\noindent A single-gated $n$-type film of thickness $t$ and uniform donor density $N$, with zero field at its back surface, is fully depleted, in the depletion approximation, at the gate voltage
\begin{equation}\label{eq:result}
V_T=V_{FB}-qNt\left(\frac{1}{C_{ox}}+\frac{t}{2\varepsilon_s}\right).
\end{equation}
Here $q>0$ is the elementary charge, $\varepsilon_s$ the permittivity of the film, $V_{FB}$ the flat-band voltage, and $C_{ox}=\varepsilon_{ox}/t_{ox}$ the capacitance per unit area of a gate oxide of permittivity $\varepsilon_{ox}$ and thickness $t_{ox}$. Units are SI, permittivities are absolute, and every charge $Q$ is a charge per unit area.

\paragraph{1. On the signs and the zero of potential.}
The $x$ axis is normal to the layers and points from the gate into the film. The gate fills $x<-t_{ox}$, the oxide $-t_{ox}<x<0$ and the film $0<x<t$. The electrostatic potential is $\psi$, the field is $\mathcal{E}=-d\psi/dx$, and the density of conduction electrons is $n$. We put $\psi=0$ at the potential for which the film is neutral, $n=N$. If $\zeta$ is the height of the Fermi level $E_F$ above the conduction-band edge in the neutral film, the band edge lies at
\begin{equation}\label{eq:edge}
E_c(x)=E_F-\zeta-q\psi(x).
\end{equation}
A negative potential therefore raises the band edge and removes electrons. Since this zero is tied to the Fermi level, it remains defined when no part of the film is neutral.

\paragraph{2. On what is assumed.}
Equation~\eqref{eq:result} rests on seven premises.
\begin{itemize}
\item[(P1)] The layers are planar and laterally uniform, so that all quantities depend on $x$ alone. Oxide and film have constant permittivities, and the gate is an ideal conductor.
\item[(P2)] The donors are uniformly distributed and stay ionised at every bias. The film contains no holes, acceptors or traps, so its charge density is $\rho=q(N-n)$.
\item[(P3)] Source and drain are grounded and no current crosses the oxide. The electrons are in equilibrium with these contacts, which fix $E_F$, and the gate voltage $V_G$ is measured from them.
\item[(P4)] The interior of the oxide is uncharged. The interface $x=0$ carries a fixed charge $Q_f$, independent of bias and of $t$, and no interface carries a dipole layer.
\item[(P5)] The field vanishes at the back surface: $\mathcal{E}(t)=0$.
\item[(P6)] The electron density at a point is determined by $E_F-E_c$ at that point, and the band parameters of the film do not depend on $t$.
\item[(P7)] Depletion approximation: between flat band and full depletion the electron profile is replaced by a step, with $n=0$ for $0<x<w$, and with $n=N$ and $\psi=0$ for $w<x\le t$.
\end{itemize}

\paragraph{3. On ``zero field at the back surface''.}
Let $Q_G$ be the charge on the gate and $Q_s=\int_0^t\rho\,dx$ the charge in the film. Apply Gauss's law to a box that starts inside the gate, where the field is zero, and ends just inside the back surface:
\begin{equation}\label{eq:neutral}
\varepsilon_s\mathcal{E}(t)=Q_G+Q_f+Q_s.
\end{equation}
Premise (P5) thus says that the gate carries the whole countercharge of film and interface. It is met when the back surface is uncharged and the insulator behind it is free of field, because the normal electric displacement is continuous across an uncharged surface. The premise fixes the slope of the potential at $x=t$ and leaves its value $\psi_b=\psi(t)$ to be determined.

A box that ends inside the oxide gives $\varepsilon_{ox}\mathcal{E}_{ox}=Q_G$, so the oxide field is uniform. With \eqref{eq:neutral} and (P5), the potential of the gate surface relative to the film surface is
\begin{equation}\label{eq:vox}
V_{ox}=\mathcal{E}_{ox}t_{ox}=-\frac{Q_s+Q_f}{C_{ox}}.
\end{equation}

\paragraph{4. On what $V_{FB}$ contains.}
Let $\Phi_m$ and $\Phi_s$ be the work functions, as energies, of the gate and of the neutral film, and write $\psi_s=\psi(0)$. The Fermi level of the gate lies at $E_F-qV_G$, so the local vacuum level at the gate is $E_F-qV_G+\Phi_m$. At the film surface it is $E_F+\Phi_s-q\psi_s$. Without dipole layers the vacuum level is continuous and follows the electron's potential energy, so the first of these levels minus the second equals $-qV_{ox}$. Solving for the gate voltage gives
\begin{equation}\label{eq:loop}
V_G=\frac{\Phi_m-\Phi_s}{q}+\psi_s+V_{ox}.
\end{equation}
Flat band means $\psi=0$ throughout the film, and hence $\psi_s=0$ and $Q_s=0$. Equations~\eqref{eq:vox} and \eqref{eq:loop} then give
\begin{equation}\label{eq:vfb}
V_{FB}=\frac{\Phi_m-\Phi_s}{q}-\frac{Q_f}{C_{ox}}.
\end{equation}
By (P4) and (P6) this voltage does not depend on $t$. Subtracting it from \eqref{eq:loop} removes the work functions and the fixed charge together:
\begin{equation}\label{eq:balance}
V_G-V_{FB}=\psi_s-\frac{Q_s}{C_{ox}}.
\end{equation}

\paragraph{5. On integrating Poisson's equation from the back.}
In the film $d^2\psi/dx^2=-\rho/\varepsilon_s$. The slope is known at $x=t$, so the first integration starts there:
\begin{equation}\label{eq:slope}
\frac{d\psi}{dx}=\frac{1}{\varepsilon_s}\int_x^t\rho(x')\,dx'.
\end{equation}
The second integration runs from $0$ to $x$. A charge at $x'$ contributes to the slope at every point between the interface and $x'$, so exchanging the order of integration weights it with the smaller of $x$ and $x'$:
\begin{equation}\label{eq:twice}
\psi(x)-\psi_s=\frac{1}{\varepsilon_s}\int_0^x dx''\int_{x''}^t\rho(x')\,dx'
=\frac{1}{\varepsilon_s}\int_0^t\rho(x')\min(x,x')\,dx'.
\end{equation}
Eliminating $\psi_s$ with \eqref{eq:balance} gives
\begin{equation}\label{eq:kernel}
\psi(x)=V_G-V_{FB}+\int_0^t\rho(x')\left[\frac{1}{C_{ox}}+\frac{\min(x,x')}{\varepsilon_s}\right]dx'.
\end{equation}
At the back surface $\min(t,x')=x'$, and therefore
\begin{equation}\label{eq:back}
V_G-V_{FB}=\psi_b-\int_0^t\rho(x')\left(\frac{1}{C_{ox}}+\frac{x'}{\varepsilon_s}\right)dx'.
\end{equation}
The bracket is the inverse capacitance between the gate and the plane $x'$, formed by the oxide in series with a slab of film of thickness $x'$. Premise (P7) has not been used, so these relations hold for any electron profile.

\paragraph{6. On the depletion width.}
Now impose (P7). The charge density is $qN$ up to $x=w$ and zero beyond it, and $\psi_b=0$. Equation~\eqref{eq:slope} gives the slope $qN(w-x)/\varepsilon_s$ in the depleted layer, and integration with $\psi(w)=0$ gives
\begin{equation}\label{eq:parabola}
\psi(x)=-\frac{qN}{2\varepsilon_s}(w-x)^2,\qquad 0\le x\le w.
\end{equation}
The integral in \eqref{eq:back} is elementary:
\begin{equation}\label{eq:vgw}
V_G=V_{FB}-qNw\left(\frac{1}{C_{ox}}+\frac{w}{2\varepsilon_s}\right).
\end{equation}
Introduce $\lambda=\varepsilon_s/C_{ox}$, the thickness of film that has the same capacitance as the oxide. Equation~\eqref{eq:vgw} becomes $w^2+2\lambda w=2\varepsilon_s(V_{FB}-V_G)/(qN)$. For $V_G<V_{FB}$ the two roots have opposite signs, and the width is the positive one:
\begin{equation}\label{eq:width}
w=\sqrt{\lambda^2+\frac{2\varepsilon_s(V_{FB}-V_G)}{qN}}-\lambda.
\end{equation}
It is zero at flat band and grows monotonically as the gate voltage is lowered.

\paragraph{7. On what ``threshold'' means.}
The electrons occupy the neutral layer $w<x<t$, so their number per unit area is
\begin{equation}\label{eq:sheet}
n_s=N(t-w).
\end{equation}
The conducting layer lies on the side away from the gate and shrinks towards the back surface. We define $V_T$ as the gate voltage at which it vanishes, $w=t$. Putting $w=t$ in \eqref{eq:vgw} gives
\begin{equation}\label{eq:two}
V_T=V_{FB}-\frac{qNt}{C_{ox}}-\frac{qNt^2}{2\varepsilon_s},
\end{equation}
which is \eqref{eq:result}. Equations~\eqref{eq:vgw} to \eqref{eq:sheet} accordingly apply for $V_T\le V_G\le V_{FB}$. Both thickness terms are negative because the gate must acquire negative charge to balance the positive donors that the electrons leave behind.

\paragraph{8. On the two terms and the factor one half.}
By \eqref{eq:vox}, the linear term is the change of the oxide voltage between flat band and threshold. It depends on the total donor charge $qNt$ and not on where that charge sits. By \eqref{eq:parabola}, the quadratic term is the surface potential $\psi_s$ at threshold. The magnitude of the field falls linearly from $qNt/\varepsilon_s$ at the interface to zero at the back, so its mean is half its peak value. Equivalently, the weight in \eqref{eq:back} is linear in $x'$, and the donors act as one sheet at their centroid $t/2$.

The ratio of the quadratic to the linear term is $t/(2\lambda)$. The two are equal at
\begin{equation}\label{eq:cross}
t_\times=2\lambda=2\,\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_{ox},
\end{equation}
and the local exponent of the thickness dependence is
\begin{equation}\label{eq:exponent}
\frac{d\ln(V_{FB}-V_T)}{d\ln t}=\frac{\lambda+t}{\lambda+t/2},
\end{equation}
which rises from 1 for $t\ll\lambda$ to 2 for $t\gg\lambda$. The quadratic term contains no oxide parameter. However large $C_{ox}$ is made, $V_{FB}-V_T$ therefore stays above $qNt^2/(2\varepsilon_s)$.

\paragraph{9. On why the half disappears from the derivatives.}
Differentiating \eqref{eq:two} at fixed $N$ and fixed oxide gives
\begin{equation}\label{eq:sens}
\frac{dV_T}{dt}=-\frac{qN}{C_T},\qquad \frac{1}{C_T}=\frac{1}{C_{ox}}+\frac{t}{\varepsilon_s}.
\end{equation}
The full thickness appears because added material is added at the back, at the distance $t$ from the interface, and not at the centroid. The same capacitance governs the first electrons to enter the film. Substituting $w=t-n_s/N$ in \eqref{eq:vgw} and subtracting \eqref{eq:two} gives
\begin{equation}\label{eq:turnon}
V_G-V_T=\frac{qn_s}{C_T}-\frac{qn_s^2}{2\varepsilon_sN}.
\end{equation}
To first order in $V_G-V_T$, the channel charge under (P7) thus has the magnitude $qn_s=C_T(V_G-V_T)$. The coefficient is smaller than $C_{ox}$ by the factor $\lambda/(\lambda+t)$.

\paragraph{10. On ``depletion mode''.}
We call the channel depletion-mode when $V_T<0$, so that under (P7) it holds electrons at zero gate voltage. If $V_{FB}\le0$, equation~\eqref{eq:two} makes this true for every thickness. If $V_{FB}>0$, the threshold decreases monotonically with $t$ and passes through zero at
\begin{equation}\label{eq:tzero}
t_0=\sqrt{\lambda^2+\frac{2\varepsilon_sV_{FB}}{qN}}-\lambda.
\end{equation}
This is the width \eqref{eq:width} at $V_G=0$. A thicker film keeps a neutral layer of thickness $t-t_0$ at zero gate voltage, and a thinner one is already fully depleted there.

\paragraph{11. On what survives without the abrupt edge.}
Drop (P7), keep (P1) to (P6), and let $V_T$ stand for the expression \eqref{eq:result}. Insert $\rho=q(N-n)$ in \eqref{eq:kernel}. The donor part needs the integral
\begin{equation}\label{eq:minint}
\int_0^t\min(x,x')\,dx'=\frac{x^2}{2}+x(t-x)=\frac{t^2-(t-x)^2}{2}.
\end{equation}
Its term $t^2/2$ combines with the oxide term and with $V_{FB}$ to form $V_T$:
\begin{equation}\label{eq:general}
\psi(x)=V_G-V_T-\frac{qN(t-x)^2}{2\varepsilon_s}
-q\int_0^t n(x')\left[\frac{1}{C_{ox}}+\frac{\min(x,x')}{\varepsilon_s}\right]dx'.
\end{equation}
Neither subtracted term can be negative, so throughout the film
\begin{equation}\label{eq:bound}
\psi(x)\le V_G-V_T.
\end{equation}
In a film without electrons the integral vanishes, the potential is highest at the back surface, and $\psi_b=V_G-V_T$. The whole parabola then moves rigidly with the gate voltage. This gives $V_T$ a meaning independent of (P7): it is the gate voltage at which the back-surface potential of the emptied film extrapolates to zero.

\paragraph{12. On a degenerate film.}
Take one isotropic parabolic band of mass $m^*$, with two spin states, at zero temperature, and write $\zeta_0$ for $\zeta$ in this case. The local Fermi wave number obeys $n=k_F^3/(3\pi^2)$ and, by \eqref{eq:edge}, $\hbar^2k_F^2/(2m^*)=\zeta_0+q\psi$. Hence
\begin{equation}\label{eq:tf}
n=N\left(1+\frac{q\psi}{\zeta_0}\right)^{3/2},\qquad
\zeta_0=\frac{\hbar^2}{2m^*}\,(3\pi^2N)^{2/3},
\end{equation}
for $\psi>-\zeta_0/q$, and $n=0$ otherwise. If $V_G-V_T\le-\zeta_0/q$, the bound \eqref{eq:bound} makes $n$ vanish everywhere. Conversely, an empty film has $\psi_b=V_G-V_T$, and its emptiness at the back surface requires $\psi_b\le-\zeta_0/q$. The last electrons therefore leave at
\begin{equation}\label{eq:voff}
V_{\mathrm{off}}=V_T-\frac{\zeta_0}{q}.
\end{equation}
The offset contains no $t$, so $V_{\mathrm{off}}$ has the same linear and quadratic thickness terms as $V_T$.

\paragraph{13. On a threshold at finite temperature.}
For the same band at temperature $T$, Fermi--Dirac statistics give
\begin{equation}\label{eq:fd}
n=N_c\,\mathcal{F}_{1/2}\!\left(\frac{\zeta+q\psi}{k_BT}\right),\qquad
\mathcal{F}_{1/2}(\eta)=\frac{2}{\sqrt{\pi}}\int_0^\infty\frac{\sqrt{u}\,du}{1+e^{u-\eta}},
\end{equation}
where $N_c=2[m^*k_BT/(2\pi\hbar^2)]^{3/2}$, and $\zeta$ is fixed by $n=N$ at $\psi=0$. The density is now positive at every bias, so we mark turn-off by a chosen small sheet density $n_*$.

The denominator in \eqref{eq:fd} exceeds $e^{u-\eta}$, so $\mathcal{F}_{1/2}(\eta)<e^\eta$, and the ratio of the two sides tends to 1 as $\eta\to-\infty$. With \eqref{eq:bound}, $n$ tends to zero uniformly as $V_G$ is lowered, and the integral in \eqref{eq:general} vanishes in that limit. The electron profile becomes the Gaussian $\exp[-(t-x)^2/(2L^2)]$, with $L=\sqrt{\varepsilon_sk_BT/(q^2N)}$. Integrating over the film gives the asymptotic form
\begin{equation}\label{eq:sub}
n_s\simeq\sqrt{\frac{\pi}{2}}\,N_cL\,\operatorname{erf}\!\left(\frac{t}{\sqrt2\,L}\right)
\exp\!\left[\frac{\zeta+q(V_G-V_T)}{k_BT}\right].
\end{equation}
In the limit of small $n_*$, the gate voltage at which $n_s=n_*$ is therefore
\begin{equation}\label{eq:vstar}
V_*\simeq V_T-\frac{\zeta}{q}+\frac{k_BT}{q}\ln\frac{n_*}{\sqrt{\pi/2}\,N_cL}
-\frac{k_BT}{q}\ln\operatorname{erf}\!\left(\frac{t}{\sqrt2\,L}\right).
\end{equation}
Thickness enters through $V_T$ and through the last term, which tends to zero as $t/L$ grows. For $t\gg L$, the curve $V_*(t)$ is the curve $V_T(t)$ displaced by a constant.

\paragraph{14. On the size of the terms.}
Consider a model of an InSnO channel of thickness 4 nm, with 5 × 10¹⁹ donors per cm$^3$, on 3 nm of HfO$_2$. We assume relative permittivities of 9 for the film and 20 for the oxide, a flat-band voltage of 0.5 V, no fixed charge, and an effective mass of 0.3 electron masses. Since these parameters are assumed, the results are those of the model and not of the materials.

The donors number 2.00 × 10¹³ per cm$^2$, the oxide capacitance is 5.90 $\mu$F/cm$^2$, and $\lambda$ is 1.35 nm. In \eqref{eq:two} the linear term has the magnitude 0.543 V and the quadratic term 0.804 V. The quadratic term is the larger, because the film is thicker than the crossover thickness $t_\times$ of 2.70 nm, and the local exponent \eqref{eq:exponent} is 1.60. Together the terms put the threshold 1.35 V below flat band, so that $V_T$ is −0.847 V and the channel is depletion-mode.

The capacitance $C_T$ is 0.252 times $C_{ox}$, and by \eqref{eq:sens} the threshold falls with increasing thickness at a rate of 0.538 V/nm. At zero temperature the last electrons leave 0.165 V below $V_T$, by \eqref{eq:voff}. At 300 K the length $L$ is 0.507 nm, and the last term of \eqref{eq:vstar} is less than one microvolt.

By \eqref{eq:tzero} the threshold passes through zero at a thickness of 2.08 nm, so under (P7) the film holds 9.60 × 10¹² electrons per cm$^2$ at zero gate voltage. Halving its thickness halves the linear term and divides the quadratic term by four. This raises $V_T$ to 0.028 V, and the thinner model film is fully depleted, in the sense of (P7), with the gate grounded.

The threshold bends ever further below the straight line of the linear term as the film thickens, and the channel is depletion-mode to the right of $t_0$. The figure shows $V_T(t)$ from \eqref{eq:two}, together with $V_{FB}$ lowered by each term alone, for the model with 5 × 10¹⁹ donors per cm$^3$, $t_{ox}$ = 3 nm and $V_{FB}$ = 0.5 V. The two single-term curves cross at $t_\times$ = 2.70 nm, and the quadratic one is the limit that $V_T$ approaches from below as $C_{ox}$ is made large.

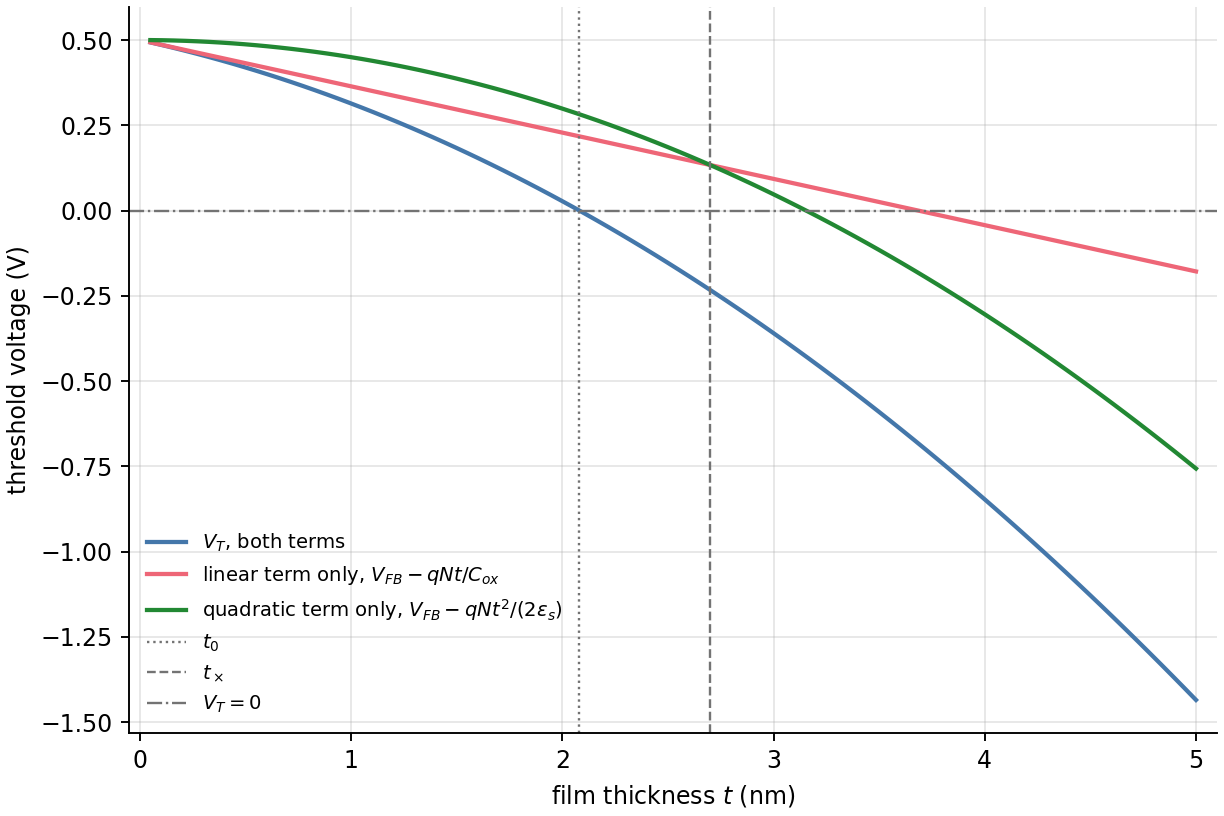

